# A pressure-dependent activation volume in solid-phase epitaxial regrowth

**Student:** For an amorphous layer regrowing on Ge (100) under pressure $P$, we wrote

$$v(P)=v(0)\,e^{-PV^*/kT},\qquad \frac{dT}{dP}=\frac{TV^*}{E+PV^*}. \tag{1}$$

The first gives the interface velocity at fixed temperature, and the second holds along a line of constant velocity, with $E$ the activation energy at zero pressure. Both take the activation volume $V^*$ to be constant. But it is a volume, and we are squeezing the solid with 1 GPa at 600 K. Why should it stay fixed?

**Lecturer:** It need not, so let us find the step that fixes it. Here are the other premises. The pressure is hydrostatic and counted positive in compression. The interface advances by one kind of atomic rearrangement, which leads from an initial state through an activated state, and reverse rearrangements are left out. The velocity is

$$v=v_{\mathrm p}\,e^{-G^*/kT},$$

with a constant prefactor $v_{\mathrm p}$ and Boltzmann's constant $k$. The barrier $G^*$ is the Gibbs energy of the whole sample in the activated state minus that in the initial state, at the same $P$ and $T$. Since $(\partial G/\partial P)_T=V$ for each state,

$$V^*=\left(\frac{\partial G^*}{\partial P}\right)_T$$

is the difference between the two sample volumes, and it can have either sign. At zero pressure I write $G^*=E-TS^*$, with constant $E>0$ and constant activation entropy $S^*$. Finally, I take $V^*$ to be independent of temperature. We keep all these premises throughout.

**Student:** None of them says that $V^*$ is independent of pressure.

**Lecturer:** Then we can integrate without saying so. We get $G^*=H(P)-TS^*$, with the activation enthalpy

$$H(P)=E+\int_0^P V^*(p)\,dp. \tag{2}$$

The velocity is $v_{\mathrm p}e^{S^*/k}e^{-H/kT}$, so it depends on pressure and temperature through the ratio $H/T$. At fixed temperature,

$$\ln\frac{v(P)}{v(0)}=-\frac{H(P)-E}{kT}. \tag{3}$$

Along a line of constant velocity $H/T$ is constant. As long as $H>0$, this gives

$$T(P)=T(0)\,\frac{H(P)}{E},\qquad \frac{dT}{dP}=\frac{T\,V^*(P)}{H(P)}. \tag{4}$$

Your assumption enters at one step: replacing the integral in (2) by $PV^*$ turns (3) and (4) into (1). The sign rule does not need that step. Wherever $V^*(P)$ is negative, raising the pressure lowers $H$, speeds regrowth and lowers the temperature needed for a given velocity.

## The first correction

**Student:** So what replaces (1)?

**Lecturer:** Take $V^*$ to be smooth, expand it about zero pressure and keep the linear term:

$$V^*(P)=V_0-\chi P,\qquad \chi=-\left.\frac{dV^*}{dP}\right|_{P=0}. \tag{5}$$

Call $\chi$ the activation compliance. It is positive if the sample loses more volume per unit pressure in the activated state than in the initial state.

**Student:** Then I put $V_0-\chi P$ into the exponent of (1) and get an extra factor $\exp(\chi P^2/kT)$.

**Lecturer:** That counts the correction twice. The exponent contains the integral of $V^*$, and the change in $V^*$ builds up from zero as the pressure rises. Equation (2) gives $H=E+V_0P-\tfrac12\chi P^2$, and therefore

$$\frac{v(P)}{v(0)}=\exp\left(-\frac{PV_0}{kT}\right)\exp\left(\frac{\chi P^2}{2kT}\right). \tag{6}$$

The line of constant velocity becomes a parabola:

$$T(P)-T(0)=\frac{T(0)}{E}\left(V_0P-\tfrac12\chi P^2\right),\qquad \frac{dT}{dP}=\frac{T\,(V_0-\chi P)}{E+V_0P-\tfrac12\chi P^2}. \tag{7}$$

A positive $\chi$ raises the velocity and lowers the temperature needed, whichever sign $V_0$ has. For negative $V_0$, the logarithm of the enhancement and the temperature reduction are both multiplied by $1+\eta$, where

$$\eta=\frac{\chi P}{2|V_0|}. \tag{8}$$

**Student:** I can estimate $\chi$ at once. A volume under pressure shrinks by the fraction $P/B$, with $B$ the bulk modulus. So $\chi=V_0/B$, and for negative $V_0$ we have $\eta=-P/2B$.

**Lecturer:** That takes a further premise. Let the sample have volume $V_{\mathrm a}$ and bulk modulus $B_{\mathrm a}$ in the activated state, and $V_{\mathrm i}$ and $B_{\mathrm i}$ in the initial state. Differentiating $V^*=V_{\mathrm a}-V_{\mathrm i}$ at zero pressure gives

$$\chi=\frac{V_{\mathrm a}}{B_{\mathrm a}}-\frac{V_{\mathrm i}}{B_{\mathrm i}}.$$

Your estimate follows if the two moduli are equal. If the rearranging atoms are softer or stiffer in the activated state, the moduli differ, and $\chi$ can be nonzero even when $V_0$ vanishes. To put a size on that, we need a model of the rearranging region.

## An elastic model for the compliance

**Lecturer:** Let the sample be an isotropic, linearly elastic ball of radius $R$, with bulk modulus $B$ and shear modulus $\mu$. The model gives the amorphous and crystalline sides the same moduli. The rearranging atoms occupy a central sphere of radius $a\ll R$ and volume $W=4\pi a^3/3$. In the initial state this sphere is like its surroundings. In the activated state, with the reaction coordinate held fixed, it has a stress-free volume strain $\varepsilon$ and a bulk modulus $(1-f)B$. Thus $f$ is the fractional softening, and a positive modulus requires $f<1$.

**Student:** The sphere cannot change its volume freely. The surroundings hold it.

**Lecturer:** So we solve for both together. With spherical symmetry, mechanical equilibrium requires the radial displacement $u(r)$ to have constant divergence in each region. Counting tensile stress as positive, we have outside the sphere

$$u=Ar+\frac{D}{r^2},\qquad \sigma_{rr}=3BA-\frac{4\mu D}{r^3}.$$

Inside, the displacement must be finite at the centre, so

$$u=A_1r,\qquad \sigma_{rr}=(1-f)B\,(3A_1-\varepsilon).$$

The condition $\sigma_{rr}(R)=-P$ at the outer surface gives

$$A=-\frac{P}{3B}+\frac{4\mu D}{3BR^3}.$$

**Student:** And for a large sample I drop the last term.

**Lecturer:** Not in the volume, where it is multiplied by $R^3$. The volume change of the sample is $4\pi R^2u(R)=4\pi R^3A+4\pi D$. Subtract the volume change in the initial state, which has $D=0$, and what remains is

$$V^*=4\pi D\left(1+\frac{4\mu}{3B}\right)=\frac{4\pi D}{\gamma},\qquad \gamma=\frac{3B}{3B+4\mu}.$$

In the conditions at $r=a$ the term does vanish as $R\to\infty$. Continuity of displacement gives $A_1=-P/3B+D/a^3$. Continuity of radial stress then reads

$$(1-f)B\left(-\frac{P}{B}+\frac{3D}{a^3}-\varepsilon\right)=-P-\frac{4\mu D}{a^3},$$

which rearranges to

$$(3B+4\mu)(1-\gamma f)\,\frac{D}{a^3}=(1-f)B\varepsilon-fP.$$

Inserting this $D$ into $V^*$ gives the form (5), with no higher powers of $P$ in this model, and with

$$V_0=W\varepsilon\,\frac{1-f}{1-\gamma f},\qquad \chi=\frac{W}{B}\,\frac{f}{1-\gamma f}. \tag{9}$$

The compliance is set by the volume of the rearranging region and by its change in stiffness. It does not contain $\varepsilon$, so knowing $V_0$ does not determine it.

**Student:** For $f=0$ your $\chi$ is zero. Where did my $V_0/B$ go?

**Lecturer:** At $f=0$ your term changes the volume by $-W\varepsilon P/B$. That is a product of two strains, $\varepsilon$ and $P/B$, and linear elasticity leaves such products out. We therefore have two separate models, yours of uniform shrinkage and mine of a change in stiffness. By (9), your compliance divided by mine is $\varepsilon(1-f)/f$. We can evaluate both.

## The size at 600 K and 1 GPa

**Lecturer:** For germanium take the compiled elastic constants $c_{11}$ = 129 GPa, $c_{12}$ = 48 GPa and $c_{44}$ = 67 GPa (Råsander 2015, temperature not stated). The model uses them unchanged at 600 K. Its isotropic moduli are the Voigt averages

$$B=\frac{c_{11}+2c_{12}}{3},\qquad \mu=\frac{c_{11}-c_{12}+3c_{44}}{5},$$

which give $B$ = 75 GPa, $\mu$ = 56.4 GPa and $\gamma$ = 0.499.

For the (100) interface I assume $E$ = 2.0 eV and $V_0$ = −10 Å³. For the rearranging region I assume $W$ = 200 Å³ and $f$ = 0.2. These four are model parameters, so the results below belong to the model and are not measured properties of germanium. Equation (9) then requires $\varepsilon$ = −0.0563, and your compliance is −0.225 times mine: smaller in magnitude and opposite in sign.

Equations (6) and (7) give the following at $P$ = 1 GPa.

| Quantity | Constant $V^*$ | Uniform shrinkage | Softened sphere |
|---|---|---|---|
| $\chi$ (Å³/GPa) | 0 | −0.133 | 0.593 |
| $V^*(P)$ (Å³) | -10.00 | -9.87 | -10.59 |
| $v(P)/v(0)$ at 600 K | 3.34 | 3.32 | 3.47 |
| $T(P)-T(0)$ for $T(0)$ = 600 K (K) | -18.72 | -18.60 | -19.28 |
| $dT/dP$ on the line through 600 K and 1 GPa (K/GPa) | -19.33 | -19.07 | -20.49 |

In the softened sphere, the linear term lowers the barrier by 62.4 meV and the quadratic term by a further 1.85 meV, against $kT$ = 51.7 meV. The velocity is thus 3.6% above the prediction of (1). The temperature reduction grows by the fraction $\eta$ = 3.0%, which is 0.55 K. Uniform shrinkage instead puts the velocity 0.80% below the prediction of (1).

**Student:** But the slope for the softened sphere changes by 6.0%, about twice $\eta$. Is that consistent?

**Lecturer:** Yes. The numerator of the slope contains $V^*$ at the final pressure, which is $V_0(1+2\eta)$. The temperature reduction contains the mean of $V^*$ between zero and that pressure, which is $V_0(1+\eta)$. The rest of the change in slope comes from $H$ in the denominator, which falls by 0.095%.

## How far the assumed softening matters

**Student:** You chose $f$. Another choice might make the correction as large as you like.

**Lecturer:** Not at fixed $W$. From (9),

$$\frac{d\chi}{df}=\frac{W}{B\,(1-\gamma f)^2}>0,$$

and since $0<\gamma<1$, the denominator does not vanish for $f<1$. So $\chi$ lies between its limits for a rigid sphere, $f\to-\infty$, and for a sphere with no bulk stiffness, $f\to1$:

$$-\frac{W}{\gamma B}<\chi<\frac{W}{(1-\gamma)B}. \tag{10}$$

The upper bound is finite because the shear stiffness of the surroundings makes $\gamma$ less than 1. With our $W$, the bounds are −5.34 and 5.33 Å³/GPa. At 600 K and 1 GPa, the correction factor in (6) lies between 0.724 and 1.38. The correction to $T(P)$ in (7) lies between −5.0 and +5.0 K. The bounds on $\chi$ are proportional to $W$, so these ranges still rest on the assumed size of the region.

**Student:** With negative $\chi$, the activation volume moves toward zero as the pressure rises. Could pressure end up slowing the regrowth?

**Lecturer:** If $V_0$ and $\chi$ are both negative, (5) changes sign at $P=V_0/\chi$, and the velocity at fixed temperature has its maximum there. With our $V_0$ and $W$, the lower bound in (10) places that pressure above 1.87 GPa. Throughout the range from zero to 1 GPa, then, pressure speeds regrowth in this model for every $f<1$.

Pressure runs past that range in the plot, which shows $v(P)/v(0)$ from (6) on a logarithmic axis at 600 K, with $V_0$ = −10 Å³ and $W$ = 200 Å³ held fixed. A constant activation volume gives a straight line, and the softened sphere with $f$ = 0.2 bends only slightly above it. The two bounds in (10) enclose the curves for every $f<1$, and the lower one, for a rigid sphere, reaches its maximum at 1.87 GPa and then falls.

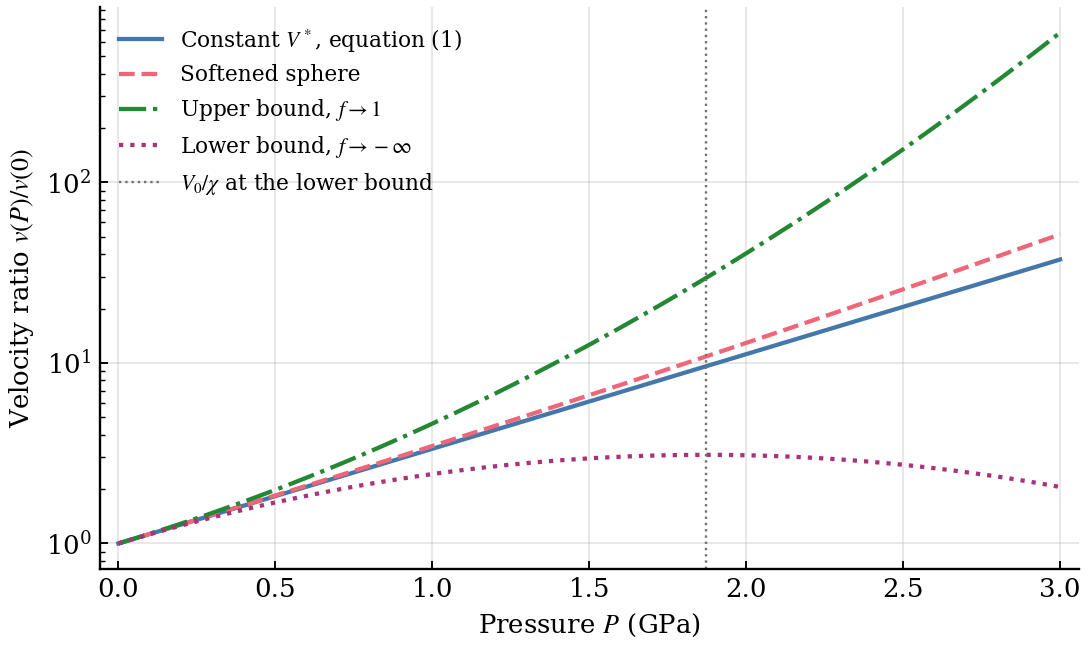

**Student:** Suppose I know the velocities at zero pressure and at $P$, and fit a constant activation volume to them. Would I notice the correction?

**Lecturer:** Not from those two values, because the fit passes through both. By (6) it returns $V_0-\tfrac12\chi P$, which for the softened sphere is −10.3 Å³. At an intermediate pressure $p$, the velocity departs from the fitted one by

$$\ln\frac{v(p)}{v_{\mathrm{fit}}(p)}=\frac{\chi\,p\,(p-P)}{2kT}.$$

The magnitude is greatest at $p=P/2$, where it equals $|\chi|P^2/8kT$. For the softened sphere, the velocity there lies 0.89% below the fit.

**Student:** Then a third velocity, at the same temperature and any intermediate pressure, separates $\chi$ from $V_0$.

**Lecturer:** Yes. Take the midpoint, and combine the three velocities so that the prefactor, $E$ and $V_0$ cancel:

$$\ln\frac{v(0)\,v(P)}{v(P/2)^2}=\frac{\chi P^2}{4kT}.$$

Under our premises, a constant activation volume makes this logarithm zero. The softened sphere at 600 K and 1 GPa makes it 0.0179, and twice that number is the logarithm of the factor 1.036 by which the velocity in (1) has to be multiplied.